# Interdiffusivity from an annealed Si–Ge composition profile

When two thick Si–Ge layers of different composition are joined at a sharp interface and annealed, the step in composition spreads into a smooth profile. If the interdiffusivity $D$ depends on composition alone, one such profile determines $D$ at every composition between the two end values, and no functional form for $D$ has to be chosen in advance. This page derives the relation that does this, the Boltzmann–Matano formula, together with the rule that fixes its origin of position. It closes with a worked example for a model couple.

## 1. Conventions and premises

The symbol $x$ is the atomic fraction of Ge in Si$_{1-x}$Ge$_x$, $z$ is the position normal to the interface, and $t$ is the time since the start of the anneal. The two end compositions are $x_L$ (low) and $x_H$ (high), and $\Delta x = x_H - x_L > 0$. The $z$ axis points from the Ge-poor side to the Ge-rich side, and its origin is arbitrary. A flux is a number of atoms per unit area and time, counted positive towards increasing $z$. An asterisk marks the point of the profile at which $D$ is wanted: the composition there is $x^*$ and the position is $z^*$.

The derivation uses five premises.

**P1. Planar, thick couple.** The composition depends on $z$ and $t$ alone, and both layers are treated as unbounded. At every time, $x \to x_L$ as $z \to -\infty$ and $x \to x_H$ as $z \to +\infty$. Positions are measured in the frame in which the far ends are at rest, and no atoms flow there.

**P2. Conserved atoms at constant density.** Atoms are neither added nor removed. The total number of atoms per unit volume, $n$, is one constant, independent of composition, position and time.

**P3. Fick's law with a composition-dependent coefficient.** The temperature is uniform and constant during the anneal, and the Ge flux is

$$J_{\mathrm{Ge}} = -n\,D(x)\,\frac{\partial x}{\partial z}. \tag{1}$$

The coefficient $D$ has no separate dependence on position or time, whether through strain, point defects, dopants or anything else. It is continuous and positive on the closed interval from $x_L$ to $x_H$, so it lies between two bounds, $0 < D_{\min} \le D(x) \le D_{\max}$.

**P4. Sharp start.** At $t=0$ the composition is $x_L$ for $z<z_0$ and $x_H$ for $z>z_0$. The position $z_0$ of the initial interface need not be known.

**P5. A single regular solution.** The diffusion problem set by P1 to P4 has one solution with values between $x_L$ and $x_H$. For $t>0$ its composition and flux are continuously differentiable.

## 2. The diffusion equation

By P2 the number densities of Ge and Si are $nx$ and $n(1-x)$, and each obeys a continuity equation:

$$n\,\frac{\partial x}{\partial t} = -\frac{\partial J_{\mathrm{Ge}}}{\partial z}, \qquad -\,n\,\frac{\partial x}{\partial t} = -\frac{\partial J_{\mathrm{Si}}}{\partial z}. \tag{2}$$

Adding the two shows that the total flux $J_{\mathrm{Ge}} + J_{\mathrm{Si}}$ does not vary with $z$. It vanishes at the far ends by P1, so it vanishes everywhere. With Eq. (1),

$$J_{\mathrm{Si}} = -J_{\mathrm{Ge}} = -n\,D(x)\,\frac{\partial (1-x)}{\partial z}.$$

Silicon therefore obeys Fick's law with the same coefficient as germanium. This one coefficient, which describes the exchange of the two species in the frame of the far ends, is what we call the interdiffusivity.

Inserting Eq. (1) into the first of Eqs. (2) and cancelling the constant $n$ gives

$$\frac{\partial x}{\partial t} = \frac{\partial}{\partial z}\left[D(x)\,\frac{\partial x}{\partial z}\right]. \tag{3}$$

The coefficient stays inside the outer derivative, because it varies with $z$ through $x$. Equation (3) is thus nonlinear in $x$. It is linear in $D$, however, and so it can be solved for $D$ once $x$ is known. The obstacle is the left side: a single profile gives the derivatives with respect to $z$, but not the derivative with respect to $t$. The next step expresses the time derivative through the slope.

## 3. Reduction to one variable

Write $\zeta = z - z_0$, and let $x(\zeta,t)$ be the solution. For any positive number $\lambda$, form the rescaled function

$$x_\lambda(\zeta,t) = x(\lambda\zeta,\ \lambda^2 t).$$

One time derivative of $x_\lambda$ produces a factor $\lambda^2$. Each of the two space derivatives produces a factor $\lambda$. The coefficient $D$ produces no factor, since by P3 it depends on the value of the composition and on nothing else. Both sides of Eq. (3) are multiplied by $\lambda^2$, so $x_\lambda$ also satisfies Eq. (3).

The rescaled function has the same end values, because an unbounded couple is unchanged by stretching (P1). It has the same initial state, because a step at $\zeta=0$ is unchanged by stretching (P4). By P5 it is the same solution:

$$x(\zeta,t) = x(\lambda\zeta,\ \lambda^2 t) \quad \text{for every } \lambda>0.$$

Now fix a reference time $t_1$ and choose $\lambda = \sqrt{t_1/t}$. The right side becomes $x(\sqrt{t_1}\,\zeta/\sqrt{t},\ t_1)$, in which $\zeta$ and $t$ occur in the single combination $\zeta/\sqrt t$. Hence

$$x(z,t) = f(\eta), \qquad \eta = \frac{z-z_0}{\sqrt t}, \tag{4}$$

where $\eta$ is called the Boltzmann variable. Its partial derivatives are $\partial\eta/\partial t = -\eta/(2t)$ and $\partial\eta/\partial z = 1/\sqrt t$. With a prime for $d/d\eta$, the chain rule gives

$$\frac{\partial x}{\partial t} = -\frac{\eta}{2t}\,f', \qquad \frac{\partial}{\partial z}\left[D\,\frac{\partial x}{\partial z}\right] = \frac{1}{t}\,\big[D(f)\,f'\big]'.$$

Equating the two and multiplying by $t$ turns Eq. (3) into an ordinary differential equation:

$$\big[D(f)\,f'\big]' = -\frac{\eta}{2}\,f', \qquad f(-\infty)=x_L, \quad f(+\infty)=x_H. \tag{5}$$

## 4. The profile is monotonic and has Gaussian bounds

We shall integrate Eq. (5) from one far end and use the composition as the variable of integration. This requires that the profile can be inverted and that the integrals converge. Both properties follow from Eq. (5) itself.

Define $g(\eta) = D(f)\,f'$. Since $f' = g/D$, Eq. (5) reads $g' = -\eta\,g/(2D)$. This is a linear first-order equation for $g$, with the solution

$$g(\eta) = g(0)\,\exp\left[-\int_0^{\eta}\frac{s\,ds}{2D(f(s))}\right]. \tag{6}$$

The exponential is positive, so $g$ has the sign of $g(0)$ everywhere, and so does $f'$. Because $f$ has to rise from $x_L$ to $x_H$, that sign is positive. The profile is therefore strictly increasing. Each composition between the end values occurs at one position, and the inverse function $z(x)$ exists, with a finite positive derivative $dz/dx$.

For either sign of $\eta$, the integral in Eq. (6) is at least $\eta^2/(4D_{\max})$. It follows that

$$0 < g(\eta) \le g(0)\,e^{-\eta^2/4D_{\max}}, \qquad 0 < f'(\eta) \le \frac{g(0)}{D_{\min}}\,e^{-\eta^2/4D_{\max}}. \tag{7}$$

Thus $g$ vanishes at both ends, and the integral of $\eta f'$ converges. Integrating the bound on $f'$ inwards from either end shows also that $x - x_L$ and $x_H - x$ fall faster than any inverse power of distance in their respective tails.

## 5. First integral and the Matano plane

Integrate Eq. (5) from $-\infty$ to the value $\eta^*$ at which $f = x^*$. The left side gives $g(\eta^*) - g(-\infty)$, and the second term is zero by Eq. (7). On the right side, substitute $dx = f'\,d\eta$, which is allowed because $f$ is strictly increasing. The result is

$$D(x^*)\,f'(\eta^*) = -\frac12\int_{-\infty}^{\eta^*}\eta\,f'\,d\eta = -\frac12\int_{x_L}^{x^*}\eta\,dx. \tag{8}$$

The variable $\eta$ still contains the unknown position $z_0$. To find it, let $\eta^* \to +\infty$ in Eq. (8). The left side vanishes, again by Eq. (7). At a fixed time $\eta$ is proportional to $z - z_0$, so

$$\int_{x_L}^{x_H}(z-z_0)\,dx = 0. \tag{9}$$

The **Matano plane** $z_M$ is defined as the mean position of the profile, with equal weight given to equal intervals of composition:

$$z_M = \frac{1}{\Delta x}\int_{x_L}^{x_H} z\,dx, \qquad\text{that is,}\qquad \int_{x_L}^{x_H}(z-z_M)\,dx = 0. \tag{10}$$

Comparison of Eqs. (9) and (10) gives $z_M = z_0$. The Matano plane is computed from the annealed profile alone, and under P1 to P5 it coincides with the initial interface at every time. No marker of the original interface is needed.

## 6. The interdiffusivity

Let $t$ now be the duration of the anneal. In Eq. (8) put $\eta = (z-z_M)/\sqrt t$ and $f' = \sqrt t\,\partial x/\partial z$:

$$D(x^*)\,\sqrt t\,\left.\frac{\partial x}{\partial z}\right|_{z^*} = -\frac{1}{2\sqrt t}\int_{x_L}^{x^*}(z-z_M)\,dx.$$

The slope is not zero, by Section 4, so we may divide by it. Its reciprocal is the derivative of the inverse function $z(x)$. This gives the Boltzmann–Matano formula:

$$\boxed{\,D(x^*) = -\frac{1}{2t}\left.\frac{dz}{dx}\right|_{x^*}\int_{x_L}^{x^*}(z-z_M)\,dx\,} \tag{11}$$

It holds under P1 to P5 for $x_L < x^* < x_H$, with $z_M$ given by Eq. (10). Since $x$ is a pure number, the derivative and the integral are both lengths, and $D$ has the dimension of length squared over time.

It is convenient to name the integral together with its minus sign. By Eq. (10) it can be taken from either end:

$$A(x^*) = -\int_{x_L}^{x^*}(z-z_M)\,dx = \int_{x^*}^{x_H}(z-z_M)\,dx, \qquad D(x^*) = \frac{A(x^*)}{2t}\left.\frac{dz}{dx}\right|_{x^*}. \tag{12}$$

**Sign.** The function $A$ vanishes at both end compositions, and its derivative is $dA/dx^* = -(z^*-z_M)$. It rises while $z^*<z_M$, has its maximum at the Matano plane, and falls beyond it. It is therefore positive between the ends, and so is the $D$ that Eq. (11) returns.

**Direction of the axis.** Reversing the $z$ axis changes the sign of both $dz/dx$ and $z-z_M$. Their product is unchanged, so Eq. (11) applies as written to a profile recorded from the Ge-rich side, with the integral still starting at $x_L$.

**Meaning of $A$.** Combining Eqs. (1) and (12) gives

$$J_{\mathrm{Ge}}(z^*,t) = -\frac{n\,A(x^*)}{2t}. \tag{13}$$

The integral thus measures the flux at the end of the anneal. Germanium flows towards the Ge-poor side, and the magnitude of its flux is greatest at the Matano plane. Equation (11) is Fick's law solved for $D$, with the flux supplied by an area of the profile and the gradient by its slope.

## 7. The same result from integrals over position

A profile given as $x$ against $z$ can be evaluated without inverting it. Define two positive areas:

$$U(z^*) = \int_{-\infty}^{z^*}(x-x_L)\,dz, \qquad V(z^*) = \int_{z^*}^{\infty}(x_H-x)\,dz. \tag{14}$$

Here $nU$ is the Ge per unit area in excess of the level $x_L$ on the low side of $z^*$, and $nV$ is the Ge missing from the level $x_H$ on the high side.

Integrate by parts, writing $dx = d(x-x_L)$ below $x^*$ and $dx = -\,d(x_H-x)$ above it. The boundary terms at infinity vanish because of the decay found in Section 4, and we obtain

$$\int_{x_L}^{x^*}(z-z_M)\,dx = (z^*-z_M)(x^*-x_L) - U, \tag{15}$$

$$\int_{x^*}^{x_H}(z-z_M)\,dx = (z^*-z_M)(x_H-x^*) + V. \tag{16}$$

By Eq. (10) the two left sides add up to zero. Hence

$$z^*-z_M = \frac{U(z^*)-V(z^*)}{\Delta x}. \tag{17}$$

This locates the Matano plane from the two areas taken at any trial position $z^*$. At $z^*=z_M$ it reduces to $U=V$: the Ge gained on one side of the Matano plane equals the Ge lost on the other.

Now introduce the normalised composition $y = (x-x_L)/\Delta x$, which runs from 0 to 1. Inserting Eq. (17) into Eq. (15) gives $A = U - y^*(U-V) = (1-y^*)\,U + y^*V$. Equation (12) becomes

$$D(x^*) = \frac{1}{2t}\left.\frac{dz}{dx}\right|_{x^*}\Big[(1-y^*)\,U(z^*) + y^*\,V(z^*)\Big]. \tag{18}$$

This is the Sauer–Freise form for constant density. It is equivalent to Eq. (11), and $z_M$ does not appear in it.

## 8. Consequences for the analysis

### A constant coefficient is recovered

If $D$ is constant, Eq. (6) makes $f'$ proportional to $e^{-\eta^2/4D}$. Integrating and imposing the end values gives

$$y = \tfrac12\,(1+\operatorname{erf}u), \qquad u = \frac{z-z_0}{2\sqrt{Dt}}, \qquad \operatorname{erf}u = \frac{2}{\sqrt\pi}\int_0^u e^{-s^2}ds.$$

Then $dx = \Delta x\,e^{-u^2}du/\sqrt\pi$. The position $z-z_0$ is odd in $u$ and this weight is even, so Eq. (10) gives $z_M=z_0$. The two factors in Eq. (12) are

$$A = \Delta x\,\sqrt{\frac{Dt}{\pi}}\;e^{-u^2}, \qquad \frac{dz}{dx} = \frac{2\sqrt{\pi Dt}}{\Delta x}\;e^{u^2}.$$

Their product is $2Dt$ at every $u$, so the formula returns the constant $D$ at every composition.

### Errors in the origin and in the scales

Suppose that a plane at $z_M+\delta$ is used in Eq. (11) in place of $z_M$. The slope is unaffected, while $A$ becomes $A+\delta\,(x^*-x_L)$. The value $\tilde D$ so obtained has the relative error

$$\frac{\tilde D - D}{D} = \frac{\delta\,(x^*-x_L)}{A(x^*)}. \tag{19}$$

As $x^*\to x_H$, the numerator tends to $\delta\,\Delta x$ and the denominator tends to zero. Any nonzero misplacement therefore gives a relative error that grows without bound towards the end opposite to the one where the integration starts.

If all positions are multiplied by a wrong calibration factor $k$, both $A$ and $dz/dx$ are multiplied by $k$, and $D$ by $k^2$. If instead the composition scale is stretched and shifted linearly, end values included, the stretch multiplies $A$ and divides $dz/dx$. The value of $D$ at each position is then unchanged, but it is assigned to the wrong composition.

### One profile cannot confirm the premises

The argument can be run backwards. Take any smooth profile that rises from $x_L$ to $x_H$ with positive slope and has tails bounded by Gaussians. Assign it a time $t$, and define $z_M$ by Eq. (10) and $D(x)$ by Eq. (11). This $D$ is positive, by Eq. (18).

Written as a function $f$ of $\eta=(z-z_M)/\sqrt t$, the profile satisfies Eq. (8) by construction. Differentiating Eq. (8) gives back Eq. (5), so $f(\eta)$ solves Eq. (3) at all positive times. As the time tends to zero, $\eta$ tends to $\pm\infty$ on the two sides of $z_M$, and the solution becomes a sharp step there. If $D$ has finite positive limits at the two ends, it also meets P3.

Every such profile whose $D$ has finite positive limits at both ends is thus the annealed profile of some couple that obeys P1 to P4. Obtaining such a $D(x)$ from one profile therefore does not establish that the sample obeyed them. A further test is a second anneal time at the same temperature. By Eq. (4), the two profiles must coincide when plotted against $(z-z_M)/\sqrt t$. In particular they must have the same composition $f(0)$ at the Matano plane and yield the same $D(x)$. If they do not, at least one premise is violated.

## 9. Numerical illustration

Consider a Si$_{0.5}$Ge$_{0.5}$ / Si$_{0.9}$Ge$_{0.1}$ couple annealed at 950 °C for $t$ = 36000 s, so that $x_L$ = 0.1 and $x_H$ = 0.5. The temperature enters no formula; it states the condition to which the extracted $D(x)$ belongs. We take a model couple that obeys P1 to P5 and give it an assumed profile. The results below are those of this model and are not measured properties of Si–Ge.

### The profile

The profile is given in terms of a parameter $u$ that runs over all real numbers:

$$y = \tfrac12\,(1+\operatorname{erf}u), \qquad z = z_c + w\,p(u), \qquad p(u) = u + b\left(u\operatorname{erf}u + \frac{e^{-u^2}}{\sqrt\pi}\right). \tag{20}$$

The assumed parameters are the offset $z_c$ = 500 nm, the width $w$ = 60 nm and the asymmetry $b$ = 0.6. Setting $b=0$ would give the error-function profile of Section 8.

Differentiation gives $dp/du = 1+b\operatorname{erf}u$, which lies between $1-b$ and $1+b$ and is positive. The profile therefore rises monotonically and has tails bounded by Gaussians. Since $dx = \Delta x\,e^{-u^2}du/\sqrt\pi$, its inverse slope is

$$\frac{dz}{dx} = \frac{\sqrt\pi\,w}{\Delta x}\,(1+b\operatorname{erf}u)\,e^{u^2}. \tag{21}$$

### The Matano plane

Both Eq. (10) and Eq. (11) need the integral of $p$ over composition. It is built from three elementary integrals, of which the second is an integration by parts:

$$\int_{-\infty}^{u}s\,e^{-s^2}ds = -\tfrac12\,e^{-u^2},$$

$$\int_{-\infty}^{u}s\,e^{-s^2}\operatorname{erf}s\,ds = -\tfrac12\,e^{-u^2}\operatorname{erf}u + \frac{1}{\sqrt\pi}\int_{-\infty}^{u}e^{-2s^2}ds,$$

$$\int_{-\infty}^{u}e^{-2s^2}ds = \sqrt{\frac{\pi}{8}}\,\Big[1+\operatorname{erf}(\sqrt2\,u)\Big].$$

Collecting the terms,

$$\int_{-\infty}^{u}p(s)\,\frac{e^{-s^2}}{\sqrt\pi}\,ds = -\frac{(1+b\operatorname{erf}u)\,e^{-u^2}}{2\sqrt\pi} + \frac{b\,\big[1+\operatorname{erf}(\sqrt2\,u)\big]}{\sqrt{2\pi}}. \tag{22}$$

As $u\to\infty$ this tends to $b\sqrt{2/\pi}$, and Eq. (10) gives

$$z_M = z_c + w\,b\,\sqrt{2/\pi}. \tag{23}$$

The Matano plane is at 528.7 nm. The mid composition, $x$ = 0.30, corresponds to $u=0$ and lies at $z_c+wb/\sqrt\pi$, which is 520.3 nm. The Matano plane is thus 8.41 nm to the Ge-rich side of the mid-composition plane.

Solving $p(u)=b\sqrt{2/\pi}$ gives the composition at the Matano plane, $x$ = 0.330. There the areas $U$ and $V$ both equal 6.90 nm. The amount of Ge that has crossed the plane is that contained in a pure Ge layer of this thickness at the density $n$.

### The interdiffusivity

Subtracting $b\sqrt{2/\pi}\;y$ from Eq. (22) moves the origin to the Matano plane. Multiplying by $-w\,\Delta x$ then gives

$$A = w\,\Delta x\left[\frac{(1+b\operatorname{erf}u)\,e^{-u^2}}{2\sqrt\pi} - \frac{b\,\big[\operatorname{erf}(\sqrt2\,u)-\operatorname{erf}u\big]}{\sqrt{2\pi}}\right]. \tag{24}$$

Inserting Eqs. (21) and (24) into Eq. (12),

$$D = \frac{w^2}{4t}\,(1+b\operatorname{erf}u)\Big\{1+b\operatorname{erf}u - \sqrt2\,b\,e^{u^2}\big[\operatorname{erf}(\sqrt2\,u)-\operatorname{erf}u\big]\Big\}. \tag{25}$$

The difference of error functions is smaller in magnitude than $1-\operatorname{erf}|u|$, which is itself below $e^{-u^2}/(\sqrt\pi\,|u|)$. The last term in the braces therefore vanishes in both tails. The coefficient tends to $(1-b)^2w^2/4t$ = 4.00 × 10⁻¹⁷ cm²/s at the low end and to $(1+b)^2w^2/4t$ = 6.40 × 10⁻¹⁶ cm²/s at the high end. Both limits are finite and positive, so the model meets P3.

At the mid composition, the inverse slope is 266 nm and $A$ is 6.77 nm. Their product divided by $2t$ is $D$ = 0.0250 nm²/s, or 2.50 × 10⁻¹⁶ cm²/s. For comparison with Eq. (18), numerical integration of the profile gives $U$ = 5.09 nm and $V$ = 8.45 nm at the same point. With $y^*=1/2$ these yield 2.50 × 10⁻¹⁶ cm²/s, the same value, obtained without locating the Matano plane.

The table repeats the evaluation at five compositions. For each one, $u$ is found from the first of Eqs. (20). The last column is the error, from Eq. (19), that results if the mid-composition plane is mistaken for the Matano plane, for which $\delta$ = −8.41 nm.

| $x^*$ | $u$ | $z^*-z_M$ (nm) | $dz/dx$ (nm) | $A$ (nm) | $D$ (cm²/s) | Error with wrong plane (%) |
|---|---|---|---|---|---|---|
| 0.15 | -0.813 | -45.1 | 283 | 2.76 | 1.09 × 10⁻¹⁶ | -15.2 |
| 0.20 | -0.477 | -32.6 | 234 | 4.69 | 1.52 × 10⁻¹⁶ | -17.9 |
| 0.30 | 0 | -8.4 | 266 | 6.77 | 2.50 × 10⁻¹⁶ | -24.9 |
| 0.40 | 0.477 | 24.7 | 434 | 6.09 | 3.67 × 10⁻¹⁶ | -41.4 |
| 0.45 | 0.813 | 52.5 | 747 | 4.23 | 4.38 × 10⁻¹⁶ | -69.7 |

The model's interdiffusivity increases from each row to the next, by a factor of 4.03 in all between $x^*$ = 0.15 and $x^*$ = 0.45. Using the mid-composition plane as the origin underestimates $D$ in every row, and by a larger fraction the higher the Ge content. It would reduce the apparent ratio between the last and first rows from 4.03 to 1.44.

The plot below shows the interdiffusivity against composition for $w$ = 60 nm, $b$ = 0.6 and $t$ = 36000 s, evaluated once from the Matano plane and once from the mid-composition plane. With the correct origin, $D$ rises steadily between its two limits, $(1-b)^2w^2/4t$ and $(1+b)^2w^2/4t$. With the origin misplaced by only 8.41 nm, the apparent coefficient passes through a spurious maximum and turns negative near the Ge-rich end, where the error of Eq. (19) grows without bound.

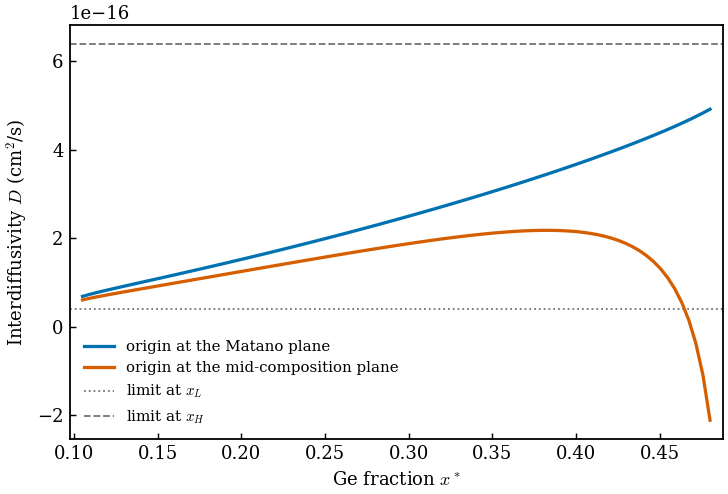

